STATEMENT AND CONVENTIONS

1. Beside the potential. One electron moves about a fixed centre of charge Z > 0. Here Z stands for the effective core charge Z_eff, and Z = 1 for hydrogen. Hartree atomic units are used, so lengths are in bohr, energies are in hartree, and the Schrödinger equation reads

−½∇²ψ + Vψ = εψ.   (1)

The Coulomb potential −Z/r is replaced by

V(r) = −(Z/r)[1 − exp(−αr²)] + αZ r exp(−βr²) + Σₖ γₖ exp(−δₖr²).   (2)

The sum is finite, the amplitudes γₖ are real, and the exponents α, β and δₖ are positive. The α that multiplies the second term is the same number as the exponent in the first. Every term of V + Z/r carries a Gaussian factor, so V approaches −Z/r at large r faster than any power of 1/r.

2. Beside the orbital. Since V is central, we take ψ = R(r)Yℓm(θ, φ), with the spherical harmonic normalised to one on the unit sphere, and define f by

R(r) = r^ℓ f(r).

An admitted orbital solves (1) for r > 0, does not vanish identically, and is bounded near r = 0. Differentiability at the origin is not assumed, because for an s orbital that would presuppose the absence of a cusp. Primes denote derivatives with respect to r, and values at r = 0 are limits from positive r.

3. Beside the word "cusp". On a straight line through the centre, with coordinate x, the factor f takes the values f(|x|). Its slope jumps by 2f′(0) at x = 0. The orbital is said to have an electron-nucleus cusp when f′(0) ≠ 0. The definition refers to f because the factor r^ℓYℓm is a polynomial in the Cartesian coordinates and has no kink.

4. Beside the claim. The two results to be proved are

V(0) = V₀ = Σₖ γₖ,   V′(0) = 0,   (3)

R(r) = N r^ℓ [1 + (V₀ − ε)r²/(2ℓ + 3) + O(r⁴)],   (4)

with a constant N ≠ 0. The symbol O(rⁿ) means a quantity bounded by a constant times rⁿ as r → 0. Equation (4) contains three statements about the bracket: it has no term in r, its term in r² has the stated coefficient, and it has no term in r³. We abbreviate w = V₀ − ε.

FIRST DERIVATION: POWER SERIES

5. Beside the expansion of V. The exponential series, inserted in the three parts of (2), gives

−(Z/r)[1 − exp(−αr²)] = −Zαr + Zα²r³/2 − Zα³r⁵/6 + …,

αZ r exp(−βr²) = Zαr − Zαβr³ + Zαβ²r⁵/2 − …,

Σₖ γₖ exp(−δₖr²) = Σₖ γₖ − r² Σₖ γₖδₖ + ½r⁴ Σₖ γₖδₖ² − ….

The pole disappears within the first line, where the 1 cancels the leading term of the exponential. The linear term left behind is cancelled by the second line. The first two lines are odd in r and the third is even, so the Gaussian sum alone sets the value at the origin. Writing V = Σⱼ Vⱼrʲ with j starting at −1, we have

V₋₁ = 0,   V₀ = Σₖ γₖ,   V₁ = 0,
V₂ = −Σₖ γₖδₖ,   V₃ = Zα(α/2 − β).   (5)

The series converge for every r and may be differentiated term by term. This proves (3).

6. Beside the factor r^ℓ. Separation of the angles in (1) gives

R″ + (2/r)R′ − ℓ(ℓ + 1)R/r² = 2(V − ε)R.

Since rV is a convergent power series, r = 0 is a regular singular point. A leading behaviour r^σ requires σ(σ + 1) = ℓ(ℓ + 1), so σ = ℓ or σ = −ℓ − 1. By the Frobenius–Fuchs theorem the larger root gives a solution r^ℓ times a power series, which converges wherever the series of rV does. Every solution independent of this one grows as r^(−ℓ−1) at the origin and is excluded by boundedness. For ℓ = 0 square integrability would not exclude it, since the integral of r²(1/r)² converges at zero.

Substituting R = r^ℓ f cancels the centrifugal term and leaves

f″ + 2(ℓ + 1)f′/r = 2(V − ε)f.   (6)

7. Beside the recurrence. Put f = Σₙ cₙrⁿ with c₀ = 1. The left side of (6) turns rⁿ into

[n(n − 1) + 2(ℓ + 1)n] r^(n−2) = n(n + 2ℓ + 1) r^(n−2).

We keep V₋₁ and V₁ as general coefficients for the moment, so that the effect of each can be read off. Equating the coefficients of r^(n−2) gives, for n ≥ 1,

n(n + 2ℓ + 1)cₙ = 2[V₋₁cₙ₋₁ + w cₙ₋₂ + V₁cₙ₋₃ + V₂cₙ₋₄ + …],   (7)

where coefficients with a negative index are zero. The factor on the left is positive, so each cₙ is fixed by its predecessors. The first three are

c₁ = V₋₁/(ℓ + 1),
c₂ = (V₋₁c₁ + w)/(2ℓ + 3),
c₃ = (V₋₁c₂ + wc₁ + V₁)/[3(ℓ + 2)].   (8)

With the values (5) these become c₁ = 0, c₂ = w/(2ℓ + 3) and c₃ = 0. The series converges, so everything after the quadratic term is O(r⁴). This proves (4).

8. Beside the two cancellations. They have different effects. For the bare Coulomb potential V₋₁ = −Z and V₀ = 0, and (8) gives Kato's cusp condition c₁ = −Z/(ℓ + 1). It also gives c₂ = [Z²/(ℓ + 1) − ε]/(2ℓ + 3), so the pole enters the quadratic coefficient as well. For the hydrogen ground state, with Z = 1, ℓ = 0 and ε = −1/2, these are c₁ = −1 and c₂ = 1/2, the coefficients of exp(−r).

If the term αZ r exp(−βr²) is deleted from (2), then V₋₁ = 0 and V₁ = −αZ. The cusp is already absent and c₂ already has the value in (4), but c₃ = −αZ/[3(ℓ + 2)]. Thus the finiteness of V(0) removes the cusp of the orbital. The further condition V′(0) = 0 removes the kink of the potential and, with it, the cubic term of f.

9. Beside the remainder. For the full potential, the cases n = 4 and n = 5 of (7) give

c₄ = [V₂ + w²/(2ℓ + 3)]/[2(2ℓ + 5)],
c₅ = V₃/[5(ℓ + 3)].   (9)

Odd powers therefore survive. On a line through the centre V contains V₃|x|³, whose third derivative jumps, and f contains c₅|x|⁵, whose fifth derivative jumps. The choice β = α/2 makes V₃ and c₅ vanish. The next odd coefficient of the potential, V₅ = Zα(β²/2 − α²/6), then equals −Zα³/24, which is not zero. No choice of β makes (2) infinitely differentiable at the origin as a function of position.

SECOND DERIVATION: FLUX THROUGH A SMALL SPHERE

10. Beside the potential, without a series. This route uses integrals and inequalities and takes nothing from comments 5 to 9. Integration over an auxiliary exponent s gives

[1 − exp(−αr²)]/r = r ∫₀^α exp(−sr²) ds.

The factor α in the second term of (2) is the length of the same interval. The two terms therefore fit under one integral:

V(r) = Zr ∫₀^α [exp(−βr²) − exp(−sr²)] ds + Σₖ γₖ exp(−δₖr²).   (10)

No division by r remains, and setting r = 0 gives V(0) = Σₖ γₖ = V₀.

For non-negative x and y the mean value theorem gives |exp(−x) − exp(−y)| ≤ |x − y|. The integrand in (10) is thus at most |s − β|r² in magnitude, and each Gaussian in the sum differs from 1 by at most δₖr². Hence

|V(r) − V₀| ≤ Ar² + Br³,   (11)

with A = Σₖ |γₖ|δₖ and B = Z ∫₀^α |s − β| ds. Dividing by r and letting r → 0 gives V′(0) = 0. This proves (3).

11. Beside Green's identity. Let S be r^ℓ times the complex conjugate of Yℓm. It is a harmonic polynomial, so ∇²S = 0. Apply Green's second identity to S and ψ in the shell between radii ρ and r, with 0 < ρ < r, where both are twice continuously differentiable. The outward flux of S∇ψ − ψ∇S through a sphere of radius r is, after the angular integration,

Φ(r) = r²[r^ℓ R′ − ℓ r^(ℓ−1) R] = r^(2ℓ+2) f′(r).

The volume integrand is S∇²ψ, and (1) turns it into 2(V − ε)Sψ. Therefore

Φ(r) − Φ(ρ) = 2 ∫ᵨ^r t^(ℓ+2) [V(t) − ε] R(t) dt.   (12)

12. Beside the inner surface. The term Φ(ρ) has to be shown to vanish as ρ → 0. The integrand of (12) is bounded, so Φ(ρ) has a limit Φ₀. Suppose that Φ₀ ≠ 0. Then f′ behaves as Φ₀ρ^(−2ℓ−2), and integration shows that R behaves as −Φ₀ρ^(−ℓ−1)/(2ℓ + 1). This contradicts the boundedness of the orbital. Hence Φ₀ = 0, and (12) becomes

f′(r) = 2r^(−2ℓ−2) ∫₀^r t^(2ℓ+2) [V(t) − ε] f(t) dt.   (13)

13. Beside the factor r^ℓ, again. So far R is known to be bounded, which allows f to grow as r^(−ℓ). Equation (13) improves this estimate. Suppose that f = O(r^(−p)) for an integer p with 0 ≤ p ≤ ℓ. Since V − ε is bounded near the origin, (13) gives f′ = O(r^(1−p)). Integrate inward from a fixed radius. For p ≥ 3 the result is f = O(r^(2−p)). For p = 2 the growth of f is at most logarithmic, and for p ≤ 1 the function is bounded.

In each case a positive p can be lowered by at least one, so p = 0 is reached in at most ℓ steps. Then f′ = O(r). It follows that f has a finite limit f(0) and that f′(0) = 0. The cusp has been excluded using the boundedness of V, with no reference to its slope.

For the bare Coulomb potential the integrand of (12) is still bounded, so (13) still holds. With f continuous at the origin, the term −Z/t contributes an integral of order r^(2ℓ+2), which balances the prefactor and leaves f′(0) = −Z f(0)/(ℓ + 1). A bounded potential supplies one more power of r, and the limit is zero.

14. Beside the denominator 2ℓ + 3. Integrate (13) from 0 to r and exchange the order of the two integrations, as Fubini's theorem permits for bounded V and f. At fixed t the outer variable s runs from t to r, and

2t^(2ℓ+2) ∫ₜ^r s^(−2ℓ−2) ds = [2t/(2ℓ + 1)] [1 − (t/r)^(2ℓ+1)].

Calling this kernel K(r, t), we obtain

f(r) = f(0) + ∫₀^r K(r, t) [V(t) − ε] f(t) dt.   (14)

The kernel is non-negative for 0 ≤ t ≤ r. For any real n > −2 its moment is 2r^(n+2)/(2ℓ + 1) times the difference 1/(n + 2) − 1/(n + 2ℓ + 3), that is,

∫₀^r K(r, t) tⁿ dt = 2r^(n+2)/[(n + 2)(n + 2ℓ + 3)].   (15)

The case n = 0 gives the total weight r²/(2ℓ + 3). Replacing V − ε and f under the integral in (14) by their values at the origin therefore produces the quadratic term of (4). The next two comments bound the error of that replacement.

15. Beside the normalisation. Division by f(0) requires f(0) ≠ 0. Define

M = |w| + Ar² + Br³,   q = Mr²/(2ℓ + 3),

and take r small enough that q < 1. By (11), |V − ε| ≤ M on the interval from 0 to r. Let F be the maximum of |f| there. Equations (14) and (15) give F ≤ |f(0)| + qF, so F ≤ |f(0)|/(1 − q).

If f(0) were zero, f would vanish on the whole interval. The uniqueness theorem for linear differential equations would then make it vanish for all r > 0, which is not admitted. We may thus scale the orbital so that f(0) = 1. For t ≤ r, equation (14) then gives

|f(t)| ≤ 1/(1 − q),   |f(t) − 1| ≤ Mt²/[(2ℓ + 3)(1 − q)].

16. Beside the remainder, with a bound. Let Δ(r) = f(r) − 1 − wr²/(2ℓ + 3). Subtracting the quadratic term from (14) leaves

Δ(r) = ∫₀^r K(r, t) {[V(t) − V₀] f(t) + w[f(t) − 1]} dt.

Insert (11) and the two estimates of comment 15. The moments (15) for n = 2 and n = 3 are r⁴/[2(2ℓ + 5)] and r⁵/[5(ℓ + 3)], so

|Δ(r)| ≤ {[A + |w|M/(2ℓ + 3)] r⁴/[2(2ℓ + 5)] + Br⁵/[5(ℓ + 3)]}/(1 − q).   (16)

As r → 0, M tends to |w| and q tends to zero. The right side is O(r⁴), which proves (4).

WHAT EACH ROUTE ASSUMES

17. Beside the shared premises. Both routes treat one electron obeying (1), with a fixed centre, a central potential that acts by multiplication, a definite ℓ, and an orbital bounded near the origin. Neither uses a condition at large r. Equation (4) therefore holds for bound and scattering solutions alike and does not determine ε. The quadratic coefficient depends on the state through ε. With f(0) = 1, the origin is a local maximum of f when ε > V₀ and a local minimum when ε < V₀.

A semilocal term Σℓ Uℓ(r)Pℓ, where Pℓ projects on angular momentum ℓ, acts on such an orbital as multiplication by Uℓ(r). If Uℓ is a finite sum of Gaussians, it can be absorbed in the last part of (2). Both proofs then apply in each channel, with V₀ replaced by Σₖ γₖ + Uℓ(0).

18. Beside the series route. It assumes that rV has a convergent power series at the origin, and it relies on the Frobenius–Fuchs theorem for the existence and form of the solutions. In return, (7) gives every coefficient with its sign, and it identifies the first odd power that survives. Its statement about the remainder is an order of magnitude as r → 0, with (9) as the leading terms.

19. Beside the flux route. It assumes that V is continuous for r > 0, and it uses the behaviour at the origin in three stages. Boundedness of V gives the factor r^ℓ and the absence of a cusp. Continuity of V at the origin gives, through (14), the coefficient w/(2ℓ + 3), with a remainder that vanishes faster than r². The inequality (11) gives the remainder O(r⁴) and the explicit bound (16) at every radius where q < 1.

The last stage needs more than V′(0) = 0. The potential V₀ + λr^(3/2), with a constant λ ≠ 0, has zero slope at the origin and no power series there, so the first route does not apply to it. The second route does apply, and (15) with n = 3/2 gives f the term 8λr^(7/2)/[7(4ℓ + 9)]. The cusp is absent and the quadratic coefficient is unchanged, but the remainder is larger in order than r⁴.

HYDROGEN WITH A SMOOTHED COULOMB POTENTIAL

20. Beside a numerical example. Take Z = 1, ℓ = 0 and a single Gaussian in the sum. The assumed parameters of the model are α = 4 bohr⁻², β = 4 bohr⁻², δ₁ = 4 bohr⁻² and γ₁ = −4.5 hartree. The numbers below belong to this model. In atomic units A = 18 and B = 8.

To obtain an orbital without using (4), represent u = rR in a basis of sinc functions, made odd in r, on the points rᵢ = ih with i = 1, 2, …. The spacing is h = 0.1 bohr and the last point lies at 10 bohr. The potential matrix is diagonal with entries V(rᵢ), and the kinetic matrix is

Tᵢᵢ = [π²/3 − 1/(2i²)]/(2h²),
Tᵢⱼ = (−1)^(i+j) [1/(i − j)² − 1/(i + j)²]/h²   for i ≠ j.

The lowest eigenvalue is ε = −0.4879 hartree. It lies 0.012 hartree above the bare Coulomb value −1/2, so the conditions (3) do not by themselves preserve the level. With this ε, equation (4) predicts c₂ = −1.34 bohr⁻². Interpolating u/r on the first five points by a polynomial in r², and scaling it to 1 at the origin, gives −1.33 bohr⁻². The two agree to within one per cent.

With the same scaling, the grid values of f, their departures Δ from the parabola and the bound (16) are:

r = 0.2 bohr:  f = 0.9499,  Δ = 0.0034,  bound 0.0044
r = 0.3 bohr:  f = 0.8954,  Δ = 0.016,  bound 0.027
r = 0.4 bohr:  f = 0.8307,  Δ = 0.045,  bound 0.13

At the largest of these radii q = 0.39, so the condition q < 1 is met at all three. Each departure lies below its bound.

The radius r runs from the origin to just beyond 0.4 bohr in the plot of f, with the model parameters held fixed and ε = −0.4879 hartree. The three grid values lie above the parabola of (4) and inside the band allowed by (16), which closes on the parabola as r → 0. The smoothed orbital therefore leaves the origin with zero slope, whereas the bare Coulomb orbital exp(−r) starts with slope −1 and has a cusp.

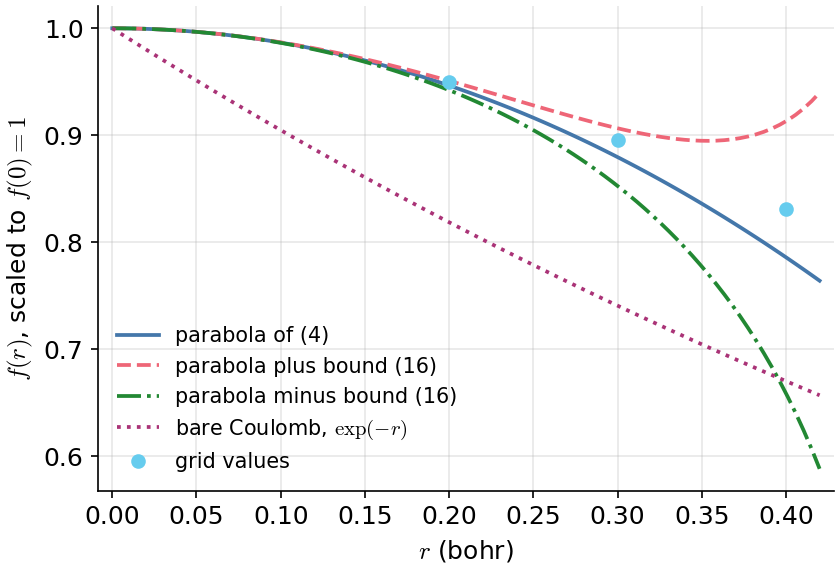

21. Beside the local energy. Variational and diffusion Monte Carlo evaluate the local energy E_L = V − ∇²ψ_T/(2ψ_T) of a trial function ψ_T. Take ψ_T = r^ℓ g(r)Yℓm with a power series g = 1 + b₁r + b₂r² + b₃r³ + …. The substitution that led to (6) gives

E_L = V − [g″ + 2(ℓ + 1)g′/r]/(2g).

Its singular part is [V₋₁ − (ℓ + 1)b₁]/r. For the potential (2), a trial function that keeps the Coulomb cusp b₁ = −Z/(ℓ + 1) therefore has a local energy diverging as +Z/r. With b₁ = 0 the result is

E_L = V₀ − (2ℓ + 3)b₂ − 3(ℓ + 2)b₃r + O(r²).   (17)

If g is a finite sum of Gaussians centred on the nucleus, then b₁ = b₃ = 0, and the local energy is finite and has zero slope at the origin. Its value there equals ε when b₂ = (V₀ − ε)/(2ℓ + 3), the coefficient in (4). For the model hydrogen atom and ψ_T = exp(−ηr²), equation (17) gives E_L(0) = V₀ + 3η, which equals the ground-state energy at η = 1.34 bohr⁻².